# At what order in the fluctuation potential do PTE, PTD and PTED go wrong?

## Question

I want to combine Møller–Plesset (MP) perturbation theory with a polarizable continuum, and I have three recipes.

- **PTE** (perturbation theory for the energy): solve the Hartree–Fock (HF) equations in the solvent, then add the MP corrections with the reaction field frozen.
- **PTD** (for the density): compute the MP density in the gas phase and let it polarize the solvent once.
- **PTED** (for energy and density): iterate the MP density and the reaction field to self-consistency.

Suppose that correlation lowers the dipole of the solute, say for a model of LiH in tetrahydrofuran. Then PTE uses a reaction field that is too strong. Why does this not spoil its second-order energy? Is the missing piece just $\tfrac12\,\delta V\cdot Q\,\delta V$, with $\delta V$ the correlation change of the solute's potential and $Q$ the solvent response matrix? And do I gain an order by iterating?

## Answer

With solvated HF orbitals, PTE reproduces the self-consistent free energy through third order. Relaxation of the reaction field enters at fourth order. It has the form you propose, but with $Q$ replaced by a matrix that includes the response of the solute. PTED contains this term, yet gains no order over PTE at the MP2 or MP3 level. PTD has an error at zeroth order.

### 1. Premises

The nuclei and the cavity are fixed. The electrons are described in a finite basis of real orbitals, with Hamiltonian $H=h+g$. Here $h$ collects the one-electron terms and the nuclear repulsion, and $g$ is the electron repulsion.

The solvent responds linearly and is in equilibrium with the ground state of the solute. Its polarization is a vector $q$ of charges on the cavity surface. The components of $\hat V$ are the solute's electrostatic potentials at these charges, each a one-electron operator plus a nuclear constant. Creating the polarization costs the free energy $\tfrac12 q\cdot Kq$, with $K$ real, symmetric and positive definite. The response matrix $Q=-K^{-1}$ is therefore negative definite.

For a normalized state $\Psi$ the free energy is

$$\mathcal G[\Psi,q]=\langle\Psi|H+q\cdot\hat V|\Psi\rangle+\tfrac12\,q\cdot Kq. \tag{1}$$

The target of all three schemes is its minimum $G$ over both arguments. Minimizing first over $q$, with $V=\langle\Psi|\hat V|\Psi\rangle$, gives

$$q=QV,\qquad \mathcal G[\Psi]=\langle\Psi|H|\Psi\rangle+\tfrac12\,V\cdot QV. \tag{2}$$

Minimizing first over $\Psi$ gives instead

$$G=\min_q F(q),\qquad F(q)=E(q)+\tfrac12\,q\cdot Kq, \tag{3}$$

where $E(q)$ is the lowest eigenvalue of $H+q\cdot\hat V$. In this form the quantum problem at each $q$ is linear, so Rayleigh–Schrödinger theory applies to it. For a nondegenerate ground state the Hellmann–Feynman theorem gives $\nabla_qE=V$.

### 2. What "order" means

Minimizing (1) over single determinants gives the solvated HF determinant $\Phi_0$, its potential $V_0$, the charges $q_0=QV_0$ and the free energy $G_{\rm HF}$. I assume a closed shell, with the occupied orbitals separated from the virtual ones by a nonzero gap.

Let $u$ be the Coulomb and exchange mean field of $\Phi_0$. Define the fluctuation potential and a family of Hamiltonians by

$$W=g-u-\langle\Phi_0|g-u|\Phi_0\rangle,\qquad H(\lambda)=H-(1-\lambda)W. \tag{4}$$

The physical problem is $\lambda=1$. Putting $H(\lambda)$ in place of $H$ defines $E(\lambda,q)$, $F(\lambda,q)$ and $G(\lambda)$. "Order" refers to Taylor series about $\lambda=0$, and no convergence at $\lambda=1$ is assumed. The matrix $Q$ is not scaled, so each coefficient contains the solvent response to all orders.

At the HF charges,

$$H(\lambda)+q_0\cdot\hat V=H_0+\lambda W,$$

where $H_0=h+u+q_0\cdot\hat V+\text{const}$ is the sum of the solvated Fock operators. Its ground state is $\Phi_0$, and its other eigenstates are the excited determinants $\Phi_m$, with excitation energies $\omega_m>0$.

By construction $\langle\Phi_0|W|\Phi_0\rangle=0$. For a single excitation $i\to a$, the Slater–Condon rules give $\langle\Phi_i^a|g|\Phi_0\rangle=\sum_j\langle aj\|ij\rangle=u_{ai}$, with $j$ running over the occupied spin orbitals. Hence

$$\langle\Phi_i^a|W|\Phi_0\rangle=0. \tag{5}$$

The last premise is stability. The point $q_0$ is stationary for $F(0,q)$, because $V_0+Kq_0=0$. I assume that it is the unique global minimum and that the Hessian there is positive definite.

In a finite basis $E$ falls at most linearly with $|q|$, while the polarization cost grows quadratically. The minimizing $q$ therefore stays bounded, and by continuity it tends to $q_0$ as $\lambda\to0$. Near $(0,q_0)$ the lowest eigenvalue is nondegenerate and thus analytic, which justifies the expansions below.

### 3. The frozen-field series is PTE

Freezing the charges means evaluating $F$ at $q_0$:

$$G_{\rm PTE}(\lambda)=F(\lambda,q_0)=G_{\rm HF}+\lambda^2E^{(2)}+\lambda^3E^{(3)}+\lambda^4E^{(4)}+\dots \tag{6}$$

The constant term is $\langle\Phi_0|H_0|\Phi_0\rangle+\tfrac12q_0\cdot Kq_0=G_{\rm HF}$, and the linear term vanishes with the mean value of $W$. I write PTE$n$ for this series cut after $\lambda^n$.

With $R=\sum_{m\ne0}|\Phi_m\rangle\langle\Phi_m|/\omega_m$ and intermediate normalization, the wavefunction corrections are

$$\Psi^{(1)}=-RW\Phi_0,\qquad \Psi^{(2)}=-RW\Psi^{(1)}, \tag{7}$$

and the energies are

$$\begin{aligned}E^{(2)}&=\langle\Phi_0|W|\Psi^{(1)}\rangle,\qquad E^{(3)}=\langle\Psi^{(1)}|W|\Psi^{(1)}\rangle,\\ E^{(4)}&=\langle\Psi^{(1)}|W|\Psi^{(2)}\rangle-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle .\end{aligned} \tag{8}$$

### 4. The density has no first-order correction

Let $\delta V(\lambda)$ be the expectation value of $\hat V-V_0$ in the normalized ground state of $H_0+\lambda W$. Inserting the series for the state gives

$$\delta V=2\lambda\langle\Phi_0|\hat V|\Psi^{(1)}\rangle+\lambda^2v+O(\lambda^3),$$

$$v=2\langle\Phi_0|\hat V|\Psi^{(2)}\rangle+\langle\Psi^{(1)}|\hat V-V_0|\Psi^{(1)}\rangle. \tag{9}$$

The norm is $1+O(\lambda^2)$ and divides a numerator that vanishes at $\lambda=0$, so it does not affect these terms.

A two-electron operator connects $\Phi_0$ with at most double excitations, and (5) removes the singles. Thus $\Psi^{(1)}$ consists of doubles. A one-electron operator has no matrix element between $\Phi_0$ and a double, so the linear term vanishes:

$$\delta V=\lambda^2v+O(\lambda^3). \tag{10}$$

The vector $v$ is the potential of the second-order correlation density. It receives one contribution from the singles in $\Psi^{(2)}$ and one from the doubles in $\Psi^{(1)}$.

### 5. Letting the reaction field relax

Put $q=q_0+\delta q$ and expand (3) in $\delta q$. The gradient at $q_0$ is $V_0+\delta V+Kq_0=\delta V$. The Hessian is $K+\chi$, where $\chi(\lambda)=\nabla_q\nabla_qE$ at $q_0$ is the static response of the solute. Therefore

$$F(\lambda,q)=G_{\rm PTE}+\delta q\cdot\delta V+\tfrac12\,\delta q\cdot(K+\chi)\,\delta q+O(|\delta q|^3). \tag{11}$$

At $\lambda=0$, second-order perturbation theory in $\delta q\cdot\hat V$ gives

$$\chi_0=-2\sum_{m\ne0}\frac{\langle\Phi_0|\hat V|\Phi_m\rangle\,\langle\Phi_m|\hat V|\Phi_0\rangle^{\mathsf T}}{\omega_m}, \tag{12}$$

which is negative semidefinite. The stability premise says that $K+\chi_0$ is positive definite, so $K+\chi$ is invertible for small $\lambda$.

The minimum of (11) obeys $\delta V+(K+\chi)\delta q+O(|\delta q|^2)=0$. By the implicit function theorem and (10),

$$\delta q=-(K+\chi)^{-1}\delta V+O(\lambda^4), \tag{13}$$

so the charges move at order $\lambda^2$. Substitute this into (11). The linear term gives $-\delta V\cdot(K+\chi)^{-1}\delta V$, the quadratic term cancels half of it, and the cubic term is $O(\lambda^6)$:

$$G=G_{\rm PTE}-\tfrac12\,\delta V\cdot(K+\chi)^{-1}\delta V+O(\lambda^6).$$

Now use (10), $\chi=\chi_0+O(\lambda)$ and the identity $-(K+\chi_0)^{-1}=Q(1-\chi_0Q)^{-1}$. The result is

$$\boxed{\begin{aligned}G(\lambda)&=G_{\rm HF}+\lambda^2E^{(2)}+\lambda^3E^{(3)}+\lambda^4\big(E^{(4)}+\Gamma\big)+O(\lambda^5),\\ \Gamma&=\tfrac12\,v\cdot Q(1-\chi_0Q)^{-1}v .\end{aligned}} \tag{14}$$

Comparison with (6) shows that **PTE is correct through third order**. The relaxation term $\Gamma$ is quadratic in the second-order density, and it is negative unless $v=0$.

The reaction field is indeed wrong at second order in PTE. The slope of $F$ at the frozen charges is also of second order, however, and the energy error is proportional to the product of slope and displacement.

The density does not share this protection. At self-consistency $V-V_0=Q^{-1}\delta q$, and (13) gives

$$V-V_0=\lambda^2(1-\chi_0Q)^{-1}v+O(\lambda^3). \tag{15}$$

This differs from the frozen-field value (10) already at second order, unless $\chi_0Qv=0$.

### 6. Where the unscreened term fits

Take the ground state $\Psi_{\rm f}$ in the frozen field and insert it into (2), so that the solvent adjusts while the solute is held fixed. Its internal energy is $E(\lambda,q_0)-q_0\cdot(V_0+\delta V)$. Its solvation term is

$$\tfrac12(V_0+\delta V)\cdot Q(V_0+\delta V)=\tfrac12V_0\cdot QV_0+q_0\cdot\delta V+\tfrac12\,\delta V\cdot Q\,\delta V .$$

The two terms in $q_0\cdot\delta V$ cancel in the sum. This second-order interaction is thus already counted in PTE, through the operator $q_0\cdot\hat V$ in $H_0$. Using $-\tfrac12V_0\cdot QV_0=\tfrac12q_0\cdot Kq_0$ and the variational principle, one finds

$$G\le\mathcal G[\Psi_{\rm f}]=G_{\rm PTE}+\tfrac12\,\delta V\cdot Q\,\delta V\le G_{\rm PTE}. \tag{16}$$

Your expression is therefore the gain from the first adjustment of the solvent. The new charges then polarize the solute by a further amount of order $\lambda^2$, which moves the charges again. These rounds are the terms of

$$Q(1-\chi_0Q)^{-1}=Q+Q\chi_0Q+Q\chi_0Q\chi_0Q+\dots$$

The series converges because $0<K+\chi_0\le K$ puts the eigenvalues of $\chi_0Q$ in $[0,1)$. Every round contributes at order $\lambda^4$. The same matrix inequality gives $(K+\chi_0)^{-1}\ge K^{-1}$, and hence $\Gamma\le\tfrac12v\cdot Qv\le0$.

### 7. PTED

To define the iteration, treat $q$ as a set of external charges. Solve the HF equations for $H(\lambda)+q\cdot\hat V$ and add the MP corrections through order $n\ge2$, calling the result $E_n(\lambda,q)$. Take as the MP density the one that gives the energy derivative, so that its potential is $V_n=\nabla_qE_n$.

The self-consistency condition $q=QV_n$ then says that $F_n=E_n+\tfrac12q\cdot Kq$ is stationary. The PTED$n$ free energy is the value of $F_n$ at the stationary point that tends to $q_0$ as $\lambda\to0$. Two properties fix its expansion.

First, at $q=q_0$ the Fock operator built from $\Phi_0$ is $h+(1-\lambda)u+\lambda u+q_0\cdot\hat V$, up to a constant. It does not depend on $\lambda$, so $\Phi_0$ remains the HF solution and $F_n(\lambda,q_0)=G_{{\rm PTE}n}$.

Second, the two-electron part of $H(\lambda)$ is $\lambda g$, so the fluctuation potential at any $q$ carries a factor $\lambda$. At $\lambda=0$ the HF equations are a one-electron problem with a gap, so their solution is analytic near $(0,q_0)$. It follows that $F_n=F+O(\lambda^{n+1})$ in that neighbourhood, and likewise for the derivatives with respect to $q$.

For $n\ge2$ the gradient of $F_n$ at $q_0$ is thus $\lambda^2v+O(\lambda^3)$, and its Hessian is $K+\chi_0+O(\lambda)$. Repeating the steps from (11) to (14) gives

$$G_{{\rm PTED}n}=G_{{\rm PTE}n}+\lambda^4\Gamma+O(\lambda^5). \tag{17}$$

Subtracting (14) from (6) and from (17) yields the errors:

| Scheme | Scheme minus $G$ |
|---|---|
| PTE2 and PTED2 | $-\lambda^3E^{(3)}+O(\lambda^4)$ |
| PTE3 | $-\lambda^4(E^{(4)}+\Gamma)+O(\lambda^5)$ |
| PTED3 | $-\lambda^4E^{(4)}+O(\lambda^5)$ |
| PTE4 and higher | $-\lambda^4\Gamma+O(\lambda^5)$ |
| PTED4 | $O(\lambda^5)$ |

When these coefficients are nonzero, iteration first gains an order at $n=4$.

### 8. PTD

PTD evaluates (2) with gas-phase quantities:

$$G_{{\rm PTD}n}=E_n(\lambda,0)+\tfrac12\,V_g\cdot QV_g,\qquad V_g=\nabla_qE_n(\lambda,0). \tag{18}$$

Assume that $H(0)$ has a nondegenerate closed-shell ground state $\Phi_g$. At $\lambda=0$ the MP corrections vanish, and with $q_g=QV_g$ the variational principle gives

$$G_{{\rm PTD}n}(0)=\mathcal G[\Phi_g,q_g]\ge F(0,q_g)\ge G(0).$$

The first inequality is strict unless $\Phi_g$ is also a ground state of $H(0)+q_g\cdot\hat V$. Whenever the reaction field polarizes the solute, PTD therefore has a positive error of order $\lambda^0$, which no choice of $n$ removes.

For weak solvent response its size follows from expanding $F$ about $q=0$, where the gradient is $V_g$ and the solute response is some $\chi_g$. The minimization of section 5 now gives $G=E(0,0)+\tfrac12V_g\cdot(Q+Q\chi_gQ)V_g+O(Q^3)$. At $\lambda=0$, then,

$$G_{{\rm PTD}n}-G=-\tfrac12\,q_g\cdot\chi_g\,q_g+O(Q^3),$$

whose leading term is the magnitude of the omitted polarization energy of the solute.

### 9. Illustration: a two-orbital model of LiH in tetrahydrofuran

Take two valence electrons, one orthonormal orbital on each atom, and two cores of charge $+e$ a distance $d$ apart. In the basis of the singlets Li⁺H⁻, covalent Li–H and Li⁻H⁺, let

$$H=U\hat z^2-\Delta\,\hat z-2t\,\hat x,\qquad \hat z=\begin{pmatrix}1&0&0\\0&0&0\\0&0&-1\end{pmatrix},\quad \hat x=\frac1{\sqrt2}\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix}.$$

Here $U$ is the on-site repulsion, $\Delta$ is the height of the Li orbital above the H orbital, and $t$ is the hopping energy. The dipole operator is $ed\,\hat z$.

Treat the solute as a point dipole at the centre of a sphere of radius $a$ in a dielectric of relative permittivity $\varepsilon$. Onsager's reaction field gives the solvation term $-\tfrac12\kappa\langle\hat z\rangle^2$, with

$$\kappa=\frac{(ed)^2}{4\pi\varepsilon_0a^3}\,\frac{2(\varepsilon-1)}{2\varepsilon+1}$$

in SI units. The general formulas apply with $\hat V=\hat z$, $Q=-\kappa$ and a single polarization coordinate $q$, which here is an energy.

**Reference state.** Put both electrons in the orbital with amplitudes $\cos(\theta/2)$ on H and $\sin(\theta/2)$ on Li, and write $c=\cos\theta$, $s=\sin\theta$. Then $\langle\hat z\rangle=c$, $\langle\hat x\rangle=s$ and $\langle\hat z^2\rangle=(1+c^2)/2$. The HF free energy and its minimum condition are

$$G_{\rm HF}=\tfrac12U(1+c^2)-\Delta c-2ts-\tfrac12\kappa c^2,\qquad (U-\kappa)c+\frac{2tc}{s}=\Delta .$$

The mean field is $Uc\,\hat z$ plus a constant, so $W=U(\hat z^2-c\hat z-s^2/2)$. With $q_0=-\kappa c$ this leaves $H_0=-\omega(c\hat z+s\hat x)+\text{const}$, where $\omega=2t/s$.

The eigenstates $\Phi_0$, $\Phi_S$ and $\Phi_D$ of $H_0$ have excitation energies $0$, $\omega$ and $2\omega$. In this basis

$$\hat z=\begin{pmatrix}c&s/\sqrt2&0\\ s/\sqrt2&0&s/\sqrt2\\0&s/\sqrt2&-c\end{pmatrix},\qquad W=U\begin{pmatrix}0&0&s^2/2\\0&s^2/2&-\sqrt2cs\\ s^2/2&-\sqrt2cs&2c^2\end{pmatrix}.$$

**Coefficients.** Equation (7) gives $\Psi^{(1)}=A\Phi_D$ with $A=-Us^2/(4\omega)$, and $\Psi^{(2)}=(UA/\omega)(\sqrt2cs\,\Phi_S-c^2\Phi_D)$. Equations (8), (9), (12) and (14) become

$$E^{(2)}=-\frac{U^2s^4}{8\omega},\qquad E^{(3)}=\frac{U^3s^4c^2}{8\omega^2},\qquad E^{(4)}=\frac{U^4s^4(s^4-16c^2)}{128\,\omega^3},$$

$$v=-\frac{5U^2cs^4}{8\omega^2},\qquad \chi_0=-\frac{s^2}{\omega},\qquad \Gamma=-\frac{\kappa v^2}{2(1-\kappa s^2/\omega)} .$$

Since $v$ and $c$ have opposite signs, correlation lowers the dipole at second order.

**Numbers.** The assumed parameters are $t$ = 1.5 eV, $U$ = 2 eV, $\Delta$ = 3 eV, $d$ = 1.6 Å, $a$ = 2.5 Å and $\varepsilon$ = 7.5. All results that follow belong to this model. The parameters give $\kappa$ = 1.92 eV, $c$ = 0.700 and $\omega$ = 4.20 eV.

The stability premise holds. Up to a constant, $E(0,q)=-\sqrt{(\Delta-Uc-q)^2+4t^2}$, so the curvature of $F(0,q)$ is at least $1/\kappa-1/(2t)$, which is positive here.

The frozen-field coefficients are $E^{(2)}$ = −30.9 meV, $E^{(3)}$ = 7.22 meV and $E^{(4)}$ = −3.32 meV. The unscreened term $-\tfrac12\kappa v^2$ is −0.636 meV. The solute's response multiplies it by 1.30, giving $\Gamma$ = −0.829 meV.

For comparison, $G(\lambda)$ follows without truncation from the lowest eigenvalue of the $3\times3$ matrix, minimized over $q$ as in (3). At $\lambda=1$ the dipole falls from the HF value of 5.38 D to 5.24 D in the frozen field. It falls further, to 5.20 D, when the field relaxes.

The two stages of this relaxation, described in section 6, appear when the free energy at $\lambda=1$ is plotted against $\delta q=q-q_0$, measured from the untruncated $G_{\rm PTE}$. With the solute held in $\Psi_{\rm f}$ it is a parabola whose minimum lies $\tfrac12\kappa\,\delta V^2$ = 0.32 meV lower, while $F(1,q)$, in which the solute responds, has the same slope at $q_0$ but a smaller curvature and reaches $G$ after a drop of 0.41 meV. These depths contain all orders in $\lambda$, so they differ from the fourth-order values $\tfrac12\kappa v^2$ and $|\Gamma|$.

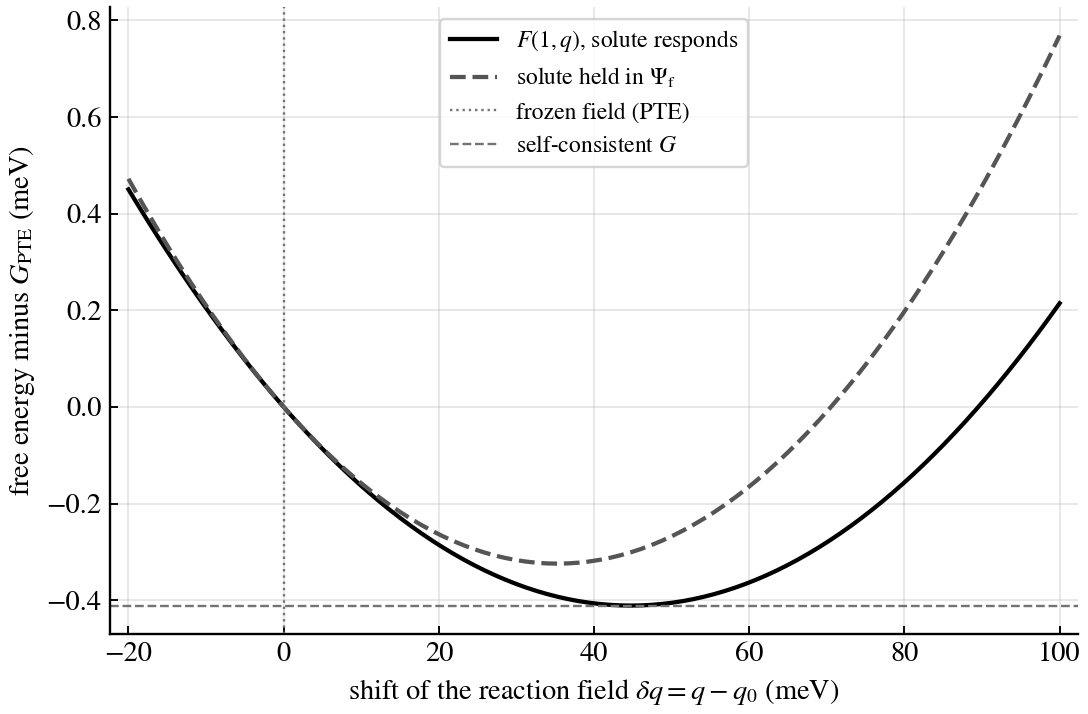

PTED and PTD need the HF and MP energies of $H(\lambda)+q\hat z$. For an orbital of angle $\theta'$, with $c'=\cos\theta'$ and $s'=\sin\theta'$, the HF energy is

$$\tfrac12\lambda U(1+c'^2)-\big[\Delta-(1-\lambda)Uc-q\big]c'-2ts'+\tfrac12(1-\lambda)Us^2 .$$

Its minimum obeys $\lambda Uc'+2tc'/s'=\Delta-(1-\lambda)Uc-q$. The MP corrections at this $q$ follow from the formulas for $E^{(2)}$, $E^{(3)}$ and $E^{(4)}$ with $U$, $c$, $s$ and $\omega$ replaced by $\lambda U$, $c'$, $s'$ and $\omega'=2t/s'$.

The table lists each scheme's error at $\lambda=1$. It also gives the exponent $p$, the base-2 logarithm of the ratio of the errors at $\lambda$ = 0.04 and $\lambda$ = 0.02.

| Scheme | Error at $\lambda=1$ (meV) | Exponent $p$ | Derived order |
|---|---|---|---|
| Solvated HF | 26.48 | 1.99 | 2 |
| PTD2 | 83.90 | -0.01 | 0 |
| PTE2 | -4.44 | 2.98 | 3 |
| PTED2 | -4.97 | 2.99 | 3 |
| PTE3 | 2.77 | 3.99 | 4 |
| PTED3 | 2.42 | 3.99 | 4 |
| PTE4 | -0.55 | 3.92 | 4 |
| PTED4 | -0.99 | 4.99 | 5 |
| PTE, untruncated | 0.41 | 3.97 | 4 |

Extrapolating $(G-G_{\rm PTE})/\lambda^4$ linearly from the two small values of $\lambda$ to zero gives −0.829 meV. This agrees with $\Gamma$ to within one percent and is larger in magnitude than the unscreened term.

In this model PTE2 already lies below $G$, and the omitted third-order term is positive and larger than $|\Gamma|$. Iterating the reaction field lowers the second-order free energy by a further 0.523 meV, so PTED2 ends farther from $G$ than PTE2.